\section*{Bit errors in unpowered DRAM after cooling}

\subsection*{Question and model}

A model DRAM array is cooled to a uniform temperature $T$ and fully written. Refresh then stops, and the array stays at $T$ for a time $t$ before it is read. The question is what fraction of the bits is expected to be wrong, and how this fraction depends on the activation energy of the leakage. The premises are as follows.

\begin{itemize}
\item A bit is stored as a charged or an uncharged capacitor. A charged cell reads wrongly once it has lost a charge $\Delta Q$, which is the same for all cells and independent of temperature. An uncharged cell keeps its value.
\item The data are random and balanced: each cell is charged with probability $1/2$, independently of its leakage.
\item The leakage current $I_j$ of cell $j$ is constant while $\Delta Q$ drains, so its retention time is $t_j=\Delta Q/I_j$.
\item At the reference temperature $T_0$ the retention times are lognormal: $\ln(t_j/t_m)$ is normal with mean zero and standard deviation $\sigma$. Here $t_m$ is the median at $T_0$, and $M=\ln(t_m/1\,\mathrm{s})$ is the log-median.
\item Two currents flow in parallel in each cell. One is thermally activated, with a common energy $E$ and a prefactor independent of temperature. The other is tunnelling, independent of temperature. At $T_0$ tunnelling carries a share $f$ of the current, the same in every cell, with $0<f<1/2$.
\end{itemize}

The thermally activated current scales with the factor
\begin{equation}
a(T)=\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{eq:a}
\end{equation}
which equals 1 at $T_0$ and is smaller than 1 below it. The standard normal distribution function is written $\Phi(x)=\frac12\left[1+\mathrm{erf}(x/\sqrt2)\right]$.

The comparison runs between $T_0=300$ K and $T=250$ K for two assumed activation energies, 0.4 eV and 0.6 eV. The other parameters are assumed too: $t_m=10$ s, $\sigma=1$ and $f=0.1$. The array stays without refresh for $t=60$ s. All results below belong to this model.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong. Do not use its result.}

The slope of the log-median against $1/T$, taken well above $T_0$, yields the activation energy $E$. The leakage of each cell at the lower temperature is then
\begin{equation}
I_j(T)=a(T)\,I_j(T_0)\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Since $t_j=\Delta Q/I_j$, every retention time is stretched by $1/a(T)$. The logarithms shift by a common amount, so the distribution stays lognormal with the same $\sigma$. A charged cell fails if $t_j(T)<t$, and half of the cells are charged. With $t$ in seconds, the expected error fraction becomes
\begin{equation}
p_{\mathrm{wrong}}=\frac12\,\Phi\!\left(\frac{\ln t-M-\dfrac{E}{k_B}\left(\dfrac1T-\dfrac1{T_0}\right)}{\sigma}\right).
\label{eq:pwrong}
\end{equation}

At 300 K both energies give 48.2\% wrong bits. At 250 K the formula gives 4.82\% for 0.4 eV and 0.109\% for 0.6 eV. The attempt concludes that the higher activation energy lowers the number of errors by a factor of 44.1.

\subsection*{The symptom}

Compare the predicted current with the tunnelling current alone. Equation \eqref{eq:fault} leaves 4.53\% of the original current for 0.4 eV and 0.964\% for 0.6 eV. Tunnelling alone still carries 10\% of the original current, because it does not change with temperature. The predicted total is thus smaller than one of its two positive parts, which is impossible.

The same contradiction shows in the times. With tunnelling as the sole leakage, the median cell would last $t_m/f=100$ s. The attempt predicts medians of 221 s and 1037 s, although a second leakage path can only shorten the retention.

\subsection*{The faulty line}

The faulty line is \eqref{eq:fault}. It multiplies the whole current by the thermal factor, although the share $f$ does not carry that factor. The activation energy found at high temperature belongs to the thermally activated current, and the line applies it to the tunnelling current as well. The statistics that follow, including the factor $1/2$, are sound.

\subsection*{Mended derivation}

Split the current at $T_0$ into its two parts and scale each by its own law:
\begin{equation}
I_j(T)=(1-f)\,I_j(T_0)\,a(T)+f\,I_j(T_0)=g(T)\,I_j(T_0),
\end{equation}
with
\begin{equation}
g(T)=(1-f)\,a(T)+f.
\label{eq:g}
\end{equation}
The retention time of each cell follows as
\begin{equation}
t_j(T)=\frac{\Delta Q}{I_j(T)}=\frac{t_j(T_0)}{g(T)}.
\end{equation}
Because $f$ and $E$ are common to all cells, $g$ is too. Hence $\ln[t_j(T)/t_m]$ is normal with mean $-\ln g(T)$ and standard deviation $\sigma$. The probability that a charged cell has failed by time $t$ is
\begin{equation}
P\left[t_j(T)<t\right]=\Phi\!\left(\frac{\ln(t/t_m)+\ln g(T)}{\sigma}\right).
\end{equation}
A cell is charged with probability $1/2$, and uncharged cells contribute no errors. The expected error fraction is therefore
\begin{equation}
p(t,T)=\frac12\,\Phi\!\left(\frac{\ln(t/t_m)+\ln\left[(1-f)\,a(T)+f\right]}{\sigma}\right).
\label{eq:p}
\end{equation}

Two limits check the result. For $t\to\infty$ the function $\Phi$ tends to 1 and $p$ to $1/2$: every charged cell has then lost its bit, and every uncharged cell still reads correctly. For $f\to0$ one has $\ln g\to\ln a$, and \eqref{eq:p} turns into \eqref{eq:pwrong}. That formula is thus the correct result for leakage that is thermally activated throughout.

\subsection*{Size of the error}

The table compares the two formulas at 250 K. Its last rows use the time $t_p$ at which the expected error fraction reaches $p=0.01$. Solving \eqref{eq:p} for the time gives
\begin{equation}
t_p=\frac{t_m}{g(T)}\,e^{\sigma z},\qquad \Phi(z)=2p,
\label{eq:tp}
\end{equation}
with $z=-2.05$ here. The wrong attempt has $a$ in place of $g$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $E=0.4$ eV & $E=0.6$ eV\\
\hline
Wrong bits after 60 s, wrong attempt & 4.82\% & 0.109\%\\
Wrong bits after 60 s, mended & 21.6\% & 16.7\%\\
Mended fraction / wrong fraction & 4.49 & 153\\
$t_p$, wrong attempt & 28.3 s & 133 s\\
$t_p$, mended & 9.11 s & 11.8 s\\
Wrong time / mended time & 3.11 & 11.3\\
\hline
\end{tabular}
\end{center}

The comparison between the energies changes as well. The mended error fractions differ by a factor of 1.29, where the attempt had 44.1.

The last row of the table follows from
\begin{equation}
\frac{t_{p,\mathrm{wrong}}}{t_p}=\frac{g}{a}=(1-f)+\frac{f}{a},
\label{eq:R}
\end{equation}
which contains neither $\sigma$ nor $p$. Above $T_0$ one has $a>1$, and the ratio lies between $1-f$ and 1. Below $T_0$ it exceeds 1 and grows without bound as $a\to0$.

\subsection*{Where the extrapolation breaks down}

The two currents are equal when $(1-f)\,a(T_x)=f$. Taking the logarithm gives
\begin{equation}
\frac1{T_x}=\frac1{T_0}+\frac{k_B}{E}\ln\frac{1-f}{f}.
\end{equation}
This crossover lies at 263 K for 0.4 eV and at 274 K for 0.6 eV. Both values are above 250 K, so tunnelling dominates there in both cases.

The impossible current of the symptom appears when $a<f$, whereas tunnelling already dominates when $a<f/(1-f)$. Between these two values the wrong attempt shows no contradiction, yet it is still wrong. When the contradiction first appears, at $a=f$, equation \eqref{eq:R} gives times that are too long by the factor $2-f$.

The local slope of the log-median provides a sharper check. Define the apparent activation energy by
\begin{equation}
E_{\mathrm{app}}(T)=k_B\,\frac{d\ln[t_m/g(T)]}{d(1/T)}.
\end{equation}
With $da/d(1/T)=-(E/k_B)\,a$, this becomes
\begin{equation}
E_{\mathrm{app}}(T)=E\,\frac{(1-f)\,a(T)}{(1-f)\,a(T)+f},
\label{eq:Eapp}
\end{equation}
which is $E$ times the thermally activated share of the current. At 360 K the slope falls short of $E$ by 0.836\% and 0.232\% for the two energies, so a hot calibration returns nearly the full $E$. At 250 K the apparent energies are 0.116 eV and 0.0479 eV. The larger $E$ has the smaller apparent energy there, because its thermally activated current has been suppressed further.

\subsection*{What further cooling can achieve}

As $T$ falls, $a$ decreases towards zero and $g$ towards $f$. The median retention time approaches $t_m/f$, and the error fraction at fixed $t$ approaches the floor
\begin{equation}
p_{\mathrm{min}}(t)=\frac12\,\Phi\!\left(\frac{\ln(f\,t/t_m)}{\sigma}\right).
\end{equation}
For $t=60$ s this floor is 15.2\%, whatever the value of $E$. The wrong attempt would let the error fraction fall to zero. Within the model, cooling thus stretches every retention time by less than the factor $1/f$, and a higher activation energy does not raise this bound.

The plot below shows the expected error fraction against temperature by the mended formula \eqref{eq:p} and by the wrong attempt \eqref{eq:pwrong}, with $t=60$ s, $t_m=10$ s, $\sigma=1$ and $f=0.1$ held fixed. All four curves meet at $T_0=300$ K. On cooling, the mended curves for both energies level off at the common floor $p_{\mathrm{min}}$, while those of the wrong attempt pass below it and fall towards zero.

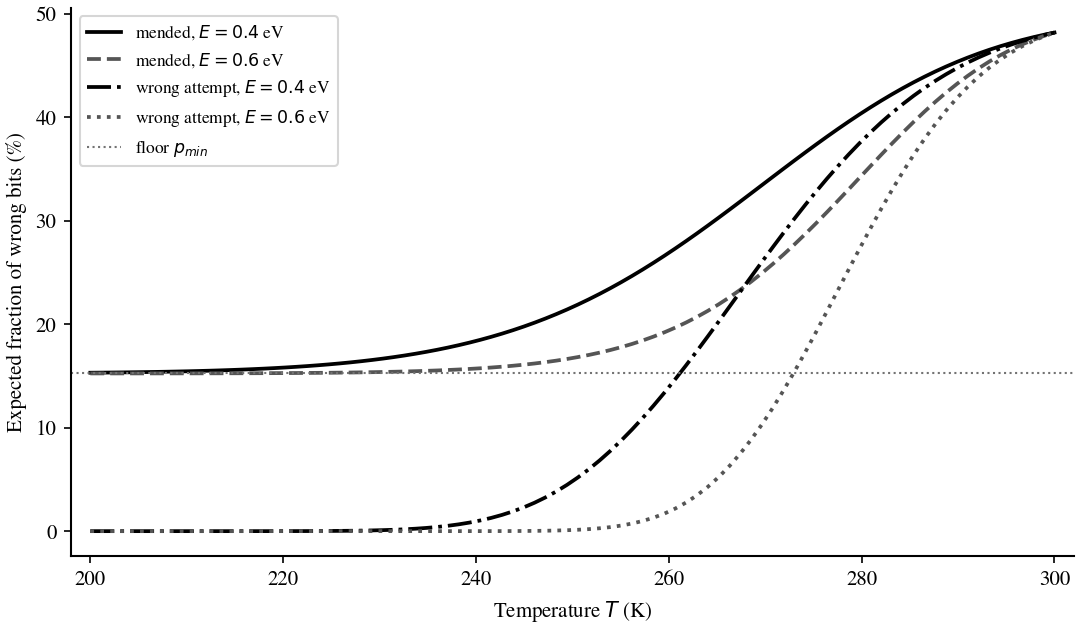

